Why does the slope of an orbital at the nucleus contain the bare charge Z and not a screened one?

I am setting up the radial functions in an augmented-plane-wave (APW) sphere around an iron atom, and I need starting values for the 3d function at r = 0. The hydrogen-like form r² exp(−Zr/3) suggests a relative slope of −Z/3. But my electron moves in a screened field, and the energy at which I integrate need not be an eigenvalue. Should I replace Z by an effective charge? Does the slope change with the energy? And how does it relate to the cusp condition R′(0)/R(0) = −Z, given that my function vanishes at the nucleus?

Answer

Use the bare charge, at every energy. The eight problems below derive this and apply it to your sphere.

Premises and conventions

We use atomic units, ħ = mₑ = e = 4πε₀ = 1, with lengths in bohr and energies in hartree. The nucleus is a fixed point charge Z at the origin. In a sphere of radius S one electron obeys the nonrelativistic Schrödinger equation Hψ = Eψ, where H = −½∇² + V and

V(r) = −Z/r + W(r).

The term W is real, spherically symmetric, and continuous and bounded for 0 < r ≤ S. The energy E is any real number, and no condition is imposed at r = S. A solution is called admissible if it is square-integrable in the sphere and satisfies the equation across the origin, without a point source there.

We write ψ = Rₗ(r)Yₗₘ, with spherical harmonics normalised to one. With primes for derivatives with respect to r, the radial equation is

−½[Rₗ″ + (2/r)Rₗ′] + [l(l+1)/(2r²) − Z/r + W]Rₗ = E Rₗ.   (1)

Problem 1. Screening is a bounded term

A spherical cloud of N electrons has a density with 0 ≤ n(r) ≤ n_max. Show that its potential can be included in W, and find the effective charge −rV(r) at the origin.

Solution. By Gauss's law the potential energy of an electron in the cloud is

U(r) = (4π/r) ∫₀^r n(t) t² dt + 4π ∫_r^∞ n(t) t dt.

The first term is at most (4π/3)n_max r². The second is at most its value at r = 0, and we split that integral at t = 1. The inner part is at most 2πn_max. In the outer part t ≤ t², so it is at most N. Throughout the sphere, therefore,

0 ≤ U(r) ≤ (4π/3)n_max S² + 2πn_max + N.

An exchange or correlation potential that is a continuous function of n on the interval from 0 to n_max is bounded as well. For any bounded W,

−rV(r) = Z − rW(r) → Z as r → 0.

A cloud of bounded density thus leaves the coefficient of 1/r unchanged.

Problem 2. Remove the centrifugal singularity

Find the powers of r with which a solution of (1) can start, and factor out the higher one.

Solution. Insert r^σ in (1). The most singular terms are proportional to r^(σ−2) and come from the derivatives and the centrifugal term. They cancel if

σ(σ+1) = l(l+1),

so σ = l or σ = −l−1. Put Rₗ = c r^l f(r), with a constant c. The product rule gives

Rₗ″ + (2/r)Rₗ′ = c r^l [f″ + 2(l+1)f′/r + l(l+1)f/r²].

The last term cancels the centrifugal term of (1), which leaves

f″ + 2(l+1)f′/r + 2Zf/r = 2(W − E)f.   (2)

Two terms of (2) carry a factor 1/r, and neither of them contains W or E.

Problem 3. The Frobenius series

Suppose for this problem that W has a convergent power series, W = w₀ + w₁r + w₂r² + …. Solve (2) with f = a₀ + a₁r + a₂r² + … and a₀ = 1. In which coefficient do the energy and the screening first appear?

Solution. The origin is a regular singular point of (2), so by Fuchs's theorem the series for f converges wherever that for W does. Collect the terms in r^(k−2). The two derivative terms give [k(k−1) + 2(l+1)k]aₖ = k(k+2l+1)aₖ. Hence, for k ≥ 1,

k(k+2l+1)aₖ = −2Z aₖ₋₁ − 2E aₖ₋₂ + 2 Σⱼ wⱼ aₖ₋₂₋ⱼ,   (3)

where j runs over 0, 1, 2, … and coefficients with a negative index are zero. The factor on the left is positive, so each coefficient is fixed by the earlier ones.

For k = 1 the terms with E and wⱼ are absent, and 2(l+1)a₁ = −2Z:

a₁ = −Z/(l+1).   (4)

For k = 2 we have 2(2l+3)a₂ = −2Za₁ + 2(w₀ − E), which gives

a₂ = [Z²/(l+1) + w₀ − E]/(2l+3).   (5)

Energy and screening first appear in a₂, through the difference w₀ − E. They enter one order later than Z because in (2) they multiply f, whereas Z multiplies f/r.

Problem 4. Drop the power series

Show that f = 1 − Zr/(l+1) + O(r²) still holds when W is continuous and bounded but has no power series.

Solution. Define g(r) = −2Z + 2r[W(r) − E]. Multiplying (2) by r^(2l+2) turns it into

(r^(2l+2) f′)′ = r^(2l+1) g f.

We look for a solution with f(0) = 1 and bounded f′. One integration gives

f′(r) = r^(−2l−2) ∫₀^r t^(2l+1) g(t) f(t) dt.   (6)

Integrating again and exchanging the order of the two integrations gives

f(r) = 1 + [1/(2l+1)] ∫₀^r [1 − (t/r)^(2l+1)] g(t) f(t) dt.   (7)

Let M be a bound on |W − E|, so that |g| ≤ K with K = 2Z + 2MS. The factor that multiplies gf in (7), including 1/(2l+1), lies between 0 and 1. Iterate (7), starting from f = 1. By induction the ν-th correction is at most (Kr)^ν/ν! in magnitude. The corrections therefore sum uniformly to a continuous solution of (7), which satisfies (6) and (2) and obeys

|f(r) − 1| ≤ exp(Kr) − 1 = O(r).

Since g = −2Z + O(r), the product gf is also −2Z + O(r). Inserting this in (6),

f′(r) = −2Z/(2l+2) + O(r) = −Z/(l+1) + O(r).

A last integration from 0 to r gives the claim. The bound M affects the size of the remainder, but it does not enter the linear term.

Problem 5. Exclude the second solution

Show that every admissible solution of (1) is a multiple of the solution P = r^l f just constructed.

Solution. Choose r₀ so small that f > 0 for r ≤ r₀. Reduction of order gives an independent solution,

Q(r) = P(r) ∫_r^r₀ dt/[t² P(t)²].

As r → 0 the integrand behaves as t^(−2l−2), so Q behaves as r^(−l−1)/(2l+1).

For l ≥ 1 the norm integral ∫Q²r² dr has an integrand proportional to r^(−2l) near the origin, and it diverges.

For l = 0 the norm is finite, so we examine the equation at the origin. Differentiation gives

r²Q′ = r²P′ ∫_r^r₀ dt/[t² P(t)²] − 1/P → −1.

The flux of ∇Q through a small sphere thus tends to −4π. By the divergence theorem, ∇²Q contains −4π times a delta function at the origin. The term (V − E)Q grows as 1/r², which is integrable in three dimensions and cannot cancel a delta function. So Q has a point source and is not admissible.

The solution P is bounded and its flux tends to zero. It is admissible, and adding it to Q removes neither defect of Q. Hence Rₗ = cP.

Problem 6. The cusp condition

Collect the result. Derive its form for s states, for the density and for the local energy.

Solution. For a fixed point nucleus, nonrelativistic motion and a central potential −Z/r + W with bounded W, Problems 4 and 5 give every nonzero admissible solution as

Rₗ(r) = c r^l [1 − Zr/(l+1) + O(r²)],   c ≠ 0.   (8)

The linear coefficient is independent of the energy and of the screening. For s states,

R₀′(0)/R₀(0) = −Z.   (9)

This is Kato's electron–nucleus cusp condition for a central field. Along a line through the nucleus, with coordinate x, an s orbital is proportional to 1 − Z|x| + O(x²). Its slope jumps at x = 0, and this kink is the cusp.

For l ≥ 1 the function Rₗ vanishes at the origin, and the condition applies to Rₗ/r^l, whose logarithmic derivative tends to −Z/(l+1). When W has a power series, the l-th derivative of Rₗ at the origin is c·l! and the next is c·(l+1)!·a₁ = −Zc·l!. The ratio of these two derivatives is −Z for every l, which extends (9).

Now form a spherically averaged density from finitely many occupied orbitals. Each s orbital contributes a multiple of 1 − 2Zr + O(r²), and each orbital with l ≥ 1 contributes O(r²). Therefore

n′(0) = −2Z n(0).

Finally take a trial function Φ = r^l φ(r)Yₗₘ, where φ = 1 + ar + O(r²) has a bounded second derivative. The algebra of Problem 2 gives its local energy as

HΦ/Φ = −φ″/(2φ) − (l+1)φ′/(rφ) − Z/r + W
     = −[(l+1)a + Z]/r + bounded terms.   (10)

The local energy is bounded at the nucleus if and only if a = −Z/(l+1). The cusp is the shape for which the kinetic term cancels the Coulomb singularity.

Problem 7. A screened d channel in closed form

For l = 2, assume the model potential

V(r) = −Zλ/[exp(λr) − 1] + 3λ²/[4 sinh²(λr/2)] − 3/r²,   (11)

with a screening parameter λ > 0. Check that it meets the premises, solve it for E = −κ²/2 with κ > 0, and read off the slope.

Solution. Near the origin the first term is −Z/r + Zλ/2 + O(r). The other two add up to −λ²/4 + O(r²). So W is bounded, with

w₀ = Zλ/2 − λ²/4.

Put u = rR₂ and y = 1 − exp(−λr). The last term of (11) cancels the centrifugal term, and (1) becomes

u″ = [κ² + 6λ²(1−y)/y² − 2Zλ(1−y)/y] u.

Set ε = κ/λ and u = y³(1−y)^ε G(y), and use d/dr = λ(1−y) d/dy. The terms in ε² and in 1/y² cancel, leaving

y(1−y) d²G/dy² + [6 − (7+2ε)y] dG/dy − (9 + 6ε − 2Z/λ)G = 0.

This is the hypergeometric equation with third parameter 6, α + β = 6 + 2ε and αβ = 9 + 6ε − 2Z/λ. Thus

α = 3 + ε + √(ε² + 2Z/λ),   β = 3 + ε − √(ε² + 2Z/λ),

and the solution with f(0) = 1 is

f(r) = [y/(λr)]³ exp(−κr) ₂F₁(α, β; 6; y).   (12)

The three factors have the initial slopes −3λ/2, −κ and λαβ/6 = 3λ/2 + κ − Z/3. In their sum both λ and κ cancel, and f′(0) = −Z/3, as (8) requires.

For λ < 2Z/9 there is a positive κ at which β = 0, namely

κ₀ = Z/3 − 3λ/2,   E₀ = −κ₀²/2.

The hypergeometric factor then equals 1, and u = y³ exp(−κ₀r) is nodeless and decays at large r. This is the 3d orbital of the model. Since y = 2 exp(−λr/2) sinh(λr/2), it can be written

f(r) = [sinh(λr/2)/(λr/2)]³ exp(−Zr/3).   (13)

It is the unscreened hydrogen-like factor times an even function of r that carries all the screening. An even power series has no linear term, so the screening changes the tail and leaves the initial slope alone.

Problem 8. The 3d function of Fe in an APW sphere

Take Z = 26 and l = 2, with an assumed sphere radius S = 2.3 bohr. Use the model potential (11) with an assumed λ = 5 bohr⁻¹, and for comparison the assumed values 4.5 and 5.5 bohr⁻¹.

(a) Does matching to a plane wave, or linearising in the energy, change the slope?
(b) Find the 3d orbital near the nucleus.
(c) Compare several energies and screenings at the nucleus and at the surface.
(d) Test a single exponential with an effective charge.

Solution. (a) A plane wave of wave vector p has the partial waves 4π i^l jₗ(pr) Yₗₘ*(p̂) Yₗₘ(r̂), where jₗ is a spherical Bessel function and the hats denote directions. Inside the sphere the APW replaces each of them by cₗₘ r^l f(r) Yₗₘ(r̂), with f the solution for that l at the chosen energy. Provided f(S) ≠ 0, continuity at the surface requires

cₗₘ = 4π i^l jₗ(pS) Yₗₘ*(p̂)/[S^l f(S)].

The matching fixes the amplitude, which drops out of the relative slope. Every d partial wave with nonzero amplitude therefore has

f′(0)/f(0) = −Z/3 = −8.667 bohr⁻¹.

The corresponding length is 3/Z = 0.115 bohr, or 0.0611 Å. In the same sphere the s channel has R₀′(0)/R₀(0) = −26 bohr⁻¹, and the p channel has the relative slope −13 bohr⁻¹.

A linearised APW uses r²(Af + B ∂f/∂E), with constants A and B. By (4) and (5), a₁ does not depend on E and ∂a₂/∂E = −1/7, so ∂f/∂E = −r²/7 + O(r³). For A ≠ 0 the combination is again Ar²[1 − Zr/3 + O(r²)].

(b) With λ = 5 bohr⁻¹ the model has w₀ = 58.75 hartree, κ₀ = 1.167 bohr⁻¹ and E₀ = −0.681 hartree. Equation (5) becomes a₂ = (Z²/3 + w₀ − E)/7. At E = E₀, with r in bohr,

R₂(r) = c r² [1 − 8.667 r + 40.68 r² + O(r³)].

Normalising (13) so that ∫₀^S R₂² r² dr = 1 gives c = 319 in atomic units. The values of c and a₂ belong to the model, whereas the linear coefficient follows from Z and l.

(c) At the nucleus we evaluate the difference quotient Δ = [f(r₁) − 1]/r₁ at r₁ = 0.001 bohr. At the surface we evaluate the logarithmic derivative D = S R₂′(S)/R₂(S) = 2 + S f′(S)/f(S). The first three rows below are the nodeless orbitals (13), each at its own E₀. The last two use (12) at freely chosen energies. All entries are in atomic units.

λ | E | a₂ | Δ | D
4.5 | −1.84 | 40.09 | −8.6267 | −5.41
5 | −0.681 | 40.68 | −8.6261 | −3.68
5.5 | −0.0868 | 41.34 | −8.6255 | −1.96
5 | −2 | 40.87 | −8.6259 | 3.57
5 | −0.2 | 40.61 | −8.6262 | 1.76

The surface quantity D takes both signs in this table. In every row Δ agrees with −Z/3 + a₂r₁ to better than one part in ten thousand.

(d) For λ = 5 bohr⁻¹, the radial probability u² of the nodeless orbital peaks where 3λ/[exp(λr) − 1] = κ₀, that is at

r_peak = (1/λ) ln(1 + 3λ/κ₀) = 0.526 bohr.

A single exponential r² exp(−ζr) has its radial probability peak at 3/ζ. Matching the peaks gives ζ = 5.71 bohr⁻¹, which is the hydrogen-like exponent for an effective charge 3ζ = 17.1, smaller than Z. With a = −ζ in (10), the local energy of this function contains the term

−(Z − 3ζ)/r = −8.88/r,

which diverges at the nucleus. The effective charge that reproduces the peak of the model orbital therefore fails to solve the radial equation at the origin.

The relative slope f′(r)/f(r) is plotted against r for the five cases of the table, with Z = 26 and l = 2 held fixed and with λ and E in atomic units. Screening and energy separate the curves away from the nucleus, but all five start from −Z/3 = −8.667 bohr⁻¹. The single exponential has the constant relative slope −ζ = −5.71 bohr⁻¹ and misses this common starting point.

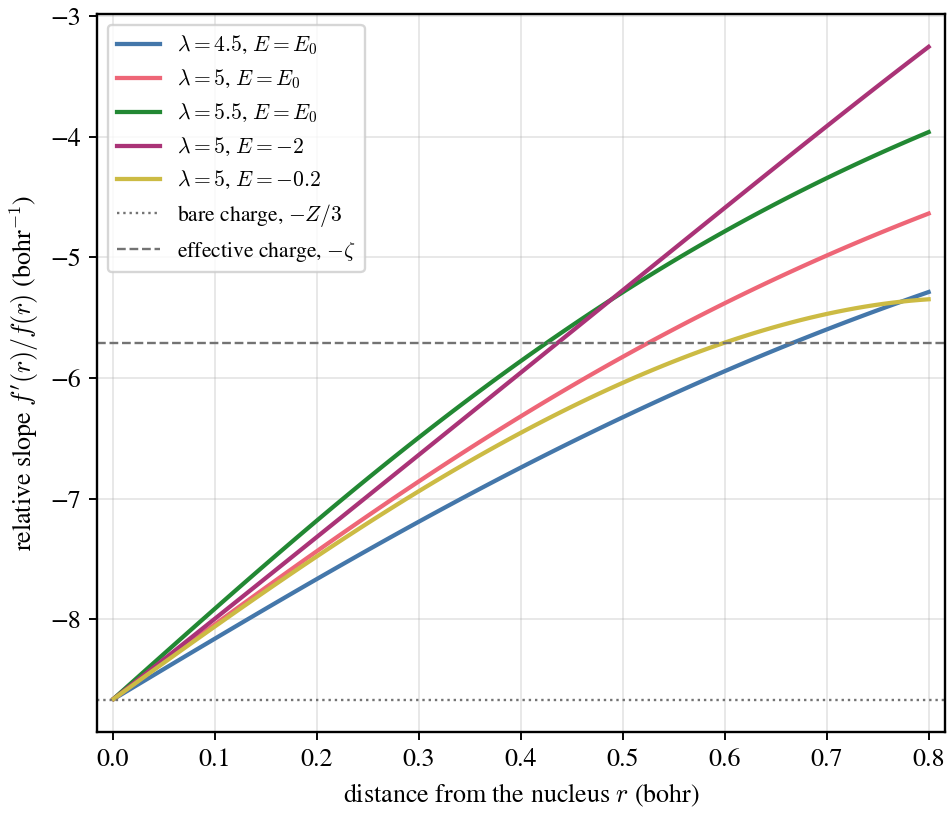

For your sphere, write R₂ = c r² f and start the outward integration of (2) with f(0) = 1 and f′(0) = −Z/3 = −8.667 bohr⁻¹, at every energy and for every bounded screening potential.